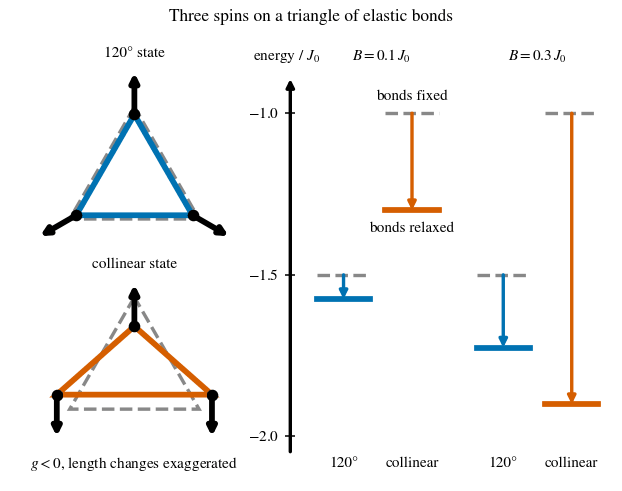

The longer orange arrow doesn't make the collinear state the winner in both columns. An arrow's length is the energy gained when the bonds relax. The preferred state is the one whose solid bar ends lower, and that bar changes colour between the two columns.

In this model of classical spins joined by springs, $J_0>0$ is the strength of the coupling that favours opposite spins. $B$ is the energy one bond gains by relaxing when its spins lie along a common line. At angle $\theta$ the spins pull on the bond with a force proportional to $\cos\theta$, and a spring's gain goes as force squared, so each bond gains $B\cos^2\theta$.

- **120° state:** three bonds gain $B/4$ each, total $0.75B$. Best for stiff bonds (small $B$).
- **Collinear state:** three bonds gain the full $B$, total $3B$. Best for soft bonds (large $B$), even though one pair is stuck parallel.

To find the changeover, read the gap between the grey dashed levels in either column. That is the collinear state's handicap, and its extra gain of $2.25B$ has to pay it off. Setting the two equal gives $B\approx0.22\,J_0$, between your two columns.